Question: Where does the silver end up in a solder joint with one hot end?

I am modelling a tin joint that holds a little dissolved silver. The joint sits near 125 °C, with one end kept hotter than the other, and no current flows. I expect thermomigration to push the silver along the temperature gradient until back-diffusion stops it. How large is the final concentration ratio between the ends, which end is enriched, and do the joint height and the diffusivity matter?

Answer:

For a constant heat of transport Q*, the final state obeys

ln(c_hot/c_cold) = (Q*/k)(1/T_hot − 1/T_cold).

Positive Q* enriches the cold end. At fixed end temperatures, neither the height nor the diffusivity enters this ratio. Both enter the time needed to reach it. The derivation follows.

1. PREMISES AND CONVENTIONS

The x axis runs from the cold end at x = 0 to the hot end at x = h. All quantities vary along x alone. T is the absolute temperature, k is Boltzmann's constant, c is the number of solute atoms per volume, and J is their flux, positive towards the hot end.

(a) The temperature profile T(x) is smooth and steady in time.

(b) The joint is a single phase throughout. Its host lattice is at rest, has a uniform density N of host atoms, and is under uniform pressure. The solute is the one species that migrates through it.

(c) The solute is dilute, so its chemical potential is μ = μ°(T) + kT ln(c/N).

(d) The joint is closed: J = 0 at x = 0 and at x = h, and no solute is created or consumed inside.

(e) The electric current is zero. The transport coefficients below are defined under that condition.

(f) Fluxes are linear in their driving forces, and Onsager's reciprocal relations hold.

(g) Q* is constant over the joint. The diffusivity D may vary with x through the temperature, but it does not depend on c or on time, and it is nowhere smaller than some D_min > 0.

The sign of Q* is fixed as follows. Let J_q be the heat flux left after the partial enthalpy carried by the solute has been subtracted from the energy flux. In a joint at uniform temperature, J_q = Q* J. Positive Q* therefore means that this heat flows in the same direction as the solute.

2. THE FLUX LAW

With these fluxes, the entropy production per volume is

σ = J_q d(1/T)/dx − (J/T)(dμ/dx)_T,

where the subscript T means that the gradient is taken with the temperature held fixed. The linear laws belonging to this pair of fluxes and forces are

J_q = L_qq d(1/T)/dx − L_qs (1/T)(dμ/dx)_T
J = L_sq d(1/T)/dx − L_ss (1/T)(dμ/dx)_T.

At uniform temperature the first terms vanish, and the ratio J_q/J is L_qs/L_ss. By the definition of Q*, this gives L_qs = L_ss Q*. Onsager's relation L_sq = L_qs then gives L_sq = L_ss Q* as well.

Premise (c) supplies the remaining force. At fixed T, the term μ°(T) does not contribute, and N is uniform, so

(dμ/dx)_T = (kT/c) dc/dx.

Also, d(1/T)/dx = −(1/T²) dT/dx. Inserting both into the law for J gives

J = −L_ss [ (k/c) dc/dx + (Q*/T²) dT/dx ].

At uniform temperature this must be Fick's law, J = −D dc/dx, so D = k L_ss/c. Replacing L_ss by cD/k yields

J = −D [ dc/dx + (Q* c/(kT²)) dT/dx ].   (1)

The first term is ordinary diffusion. The second is thermomigration. For Q* > 0 it points down the temperature gradient, towards the cold end.

3. ONE FACTOR THAT COLLECTS BOTH TERMS

Define

w(x) = exp[Q*/(kT(x))] and u = c/w.

The chain rule gives

dw/dx = −(Q*/(kT²)) (dT/dx) w.

The quotient rule then gives

w du/dx = dc/dx − (c/w) dw/dx = dc/dx + (Q* c/(kT²)) dT/dx.

The right side is the bracket in (1). Hence

J = −D w du/dx.   (2)

The solute thus flows down the gradient of u, whatever the shape of T(x).

4. THE STEADY STATE

Conservation of solute reads

∂c/∂t = −∂J/∂x.

In a steady state the left side is zero, so J has the same value at every x. The joint is closed, so that value is zero. Since D and w are positive, (2) requires du/dx = 0. Therefore u is a constant, u∞, and

c(x) = u∞ exp[Q*/(kT(x))].   (3)

Dividing the value at the hot end by the value at the cold end removes u∞:

c_hot/c_cold = exp[(Q*/k)(1/T_hot − 1/T_cold)].   (4)

Taking the logarithm gives the stated result. D has dropped out because it multiplies both terms of (1). The path between the end temperatures has dropped out because w depends on position through T alone.

The constant follows from the amount of solute. Let c̄ be the average concentration over the height, which a closed joint preserves, and let ⟨w⟩ be the average of w over the height. Averaging (3) gives u∞ = c̄/⟨w⟩, so

c(x) = c̄ w(x)/⟨w⟩.   (5)

There is thus one steady state for each amount of solute.

5. WHY THE JOINT REACHES THIS STATE

A steady state is a limit if other starting profiles approach it. To show this, combine conservation with (2). Since w does not change in time,

w ∂u/∂t = ∂/∂x (D w ∂u/∂x), with D w ∂u/∂x = 0 at both ends.   (6)

Consider solutions that are smooth for t > 0, and measure their distance from the steady state by

F(t) = ∫ w (u − u∞)² dx,

where this and the following integrals run from 0 to h. Differentiate F, insert (6) and integrate by parts. The boundary term vanishes because the ends are closed, leaving

dF/dt = −2G, with G(t) = ∫ D w (∂u/∂x)² dx ≥ 0.   (7)

So F cannot grow.

The same integration by parts applied to G gives

dG/dt = −2 ∫ w (∂u/∂t)² dx ≤ 0.

Because G does not increase, its integral from 0 to t is at least t G(t). Integrating (7) then gives 2t G(t) ≤ F(0) − F(t) ≤ F(0), or

G(t) ≤ F(0)/(2t).

Let w_min and w_max be the smallest and largest values of w. For any two positions x and y, the Cauchy–Schwarz inequality gives

[u(x) − u(y)]² ≤ h ∫ (∂u/∂x)² dx ≤ h G(t)/(D_min w_min).

The right side tends to zero, so u becomes uniform over the whole joint, ends included. The fixed amount of solute makes u∞ equal to the w-weighted average of u at every time:

∫ w u dx / ∫ w dx = ∫ c dx / ∫ w dx = u∞.

This average lies between the smallest and largest values of u. Hence u tends to u∞ everywhere, and the end ratio tends to (4).

6. WHERE HEIGHT AND DIFFUSIVITY ENTER

The same functions give a bound on the time. Let m be the unweighted average of u over the height. A weighted average minimises the weighted sum of squared deviations, so

F ≤ ∫ w (u − m)² dx ≤ w_max ∫ (u − m)² dx.

The Poincaré inequality for a function of zero average on an interval of length h gives

∫ (u − m)² dx ≤ (h²/π²) ∫ (∂u/∂x)² dx.

The last integral is at most G/(D_min w_min). Combining these bounds,

F ≤ τ G, with τ = h² w_max/(π² D_min w_min).   (8)

Equation (7) then becomes dF/dt ≤ −2F/τ. Therefore F(t) ≤ F(0) exp(−2t/τ), and the root-mean-square deviation √F falls at least as fast as exp(−t/τ).

Doubling h at fixed end temperatures and fixed D_min multiplies τ by four and leaves (4) unchanged. Doubling D everywhere halves τ and also leaves (4) unchanged.

The answer about height changes if the temperature gradient is held fixed instead of the end temperatures. For a uniform gradient g, the difference T_hot − T_cold equals gh. A taller joint then has a larger temperature difference, and the height acts on the ratio through that difference.

7. THE SIGN AND A CONVENIENT FORM

Write ΔT = T_hot − T_cold > 0 and T_m = (T_hot + T_cold)/2. Then

1/T_hot − 1/T_cold = −ΔT/(T_hot T_cold)

and T_hot T_cold = T_m² − ΔT²/4, so

ln(c_hot/c_cold) = −Q* ΔT / [k(T_m² − ΔT²/4)].   (9)

The denominator is positive because both end temperatures are positive. Thus Q* > 0 gives c_hot < c_cold, which enriches the cold end. Q* < 0 enriches the hot end, and Q* = 0 leaves the concentration uniform.

8. NUMERICAL ILLUSTRATION: A MODEL OF SILVER IN TIN

Take a model joint with a mean temperature of 125 °C, or 398.15 K, and an end-to-end difference of 10 K. The ends are at T_cold = 393.15 K and T_hot = 403.15 K, and the temperature is linear in between. For the silver solute, assume Q* = 0.2 eV. The concentrations below are therefore results of the model.

Equation (4) gives

ln(c_hot/c_cold) = −0.1464
c_hot/c_cold = 0.8638.

The hot end finishes with 13.6 percent less silver than the cold end.

The plot below shows the final ratio c_hot/c_cold against Q* for three end-to-end temperature differences, with the mean temperature held at 125 °C. The ratio is below 1 for positive Q*, where the cold end is enriched, and above 1 for negative Q*, where the hot end is. A larger temperature difference moves it further from 1 on both sides.

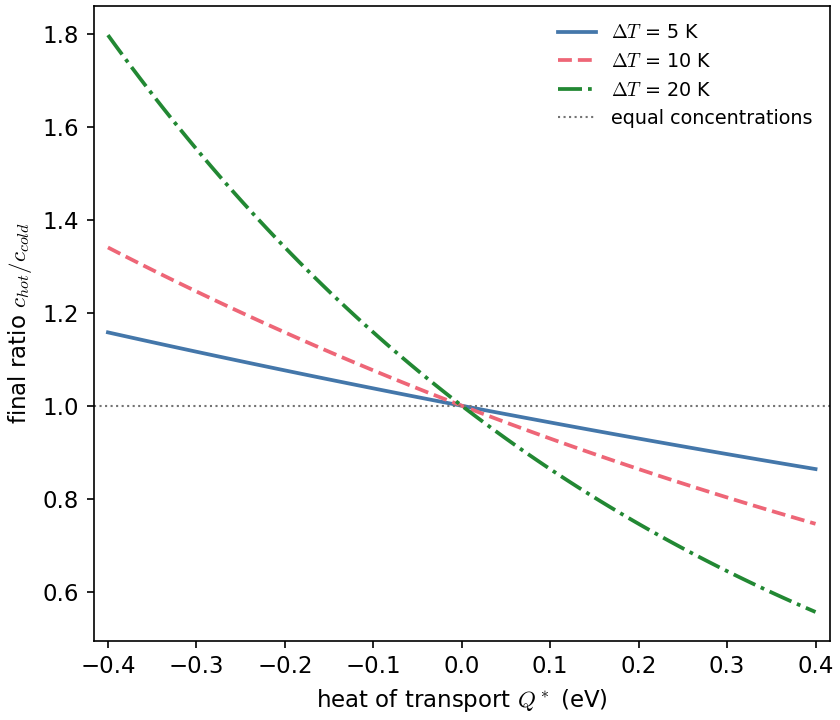

For the separate end values, use the average of w. With q = Q*/k and a linear temperature profile,

⟨w⟩ = [S(T_hot) − S(T_cold)]/ΔT, where S(T) = T exp(q/T) − q Ei(q/T).

Here Ei is the exponential integral, whose derivative is dEi(z)/dz = exp(z)/z. Differentiating S gives exp(q/T), which confirms the integral. Equation (5) then gives

c_cold/c̄ = 1.076
c_hot/c̄ = 0.9291.

Let the average content be 10⁻⁵ silver atoms per tin atom. The cold end settles at 1.076 × 10⁻⁵ and the hot end at 9.291 × 10⁻⁶. Assume a solubility limit of at least 5 × 10⁻⁵ in the same measure throughout the joint. The largest content, at the cold end, lies below it, so the final profile meets the single-phase premise.

For the time bound, take a height of 100 µm and assume D_min = 10⁻¹³ m²/s. Equation (8) gives τ = 1.17 × 10⁴ s. At twice the height, with the same end temperatures and D_min, the bound becomes 4.69 × 10⁴ s, while c_hot/c_cold stays at 0.8638.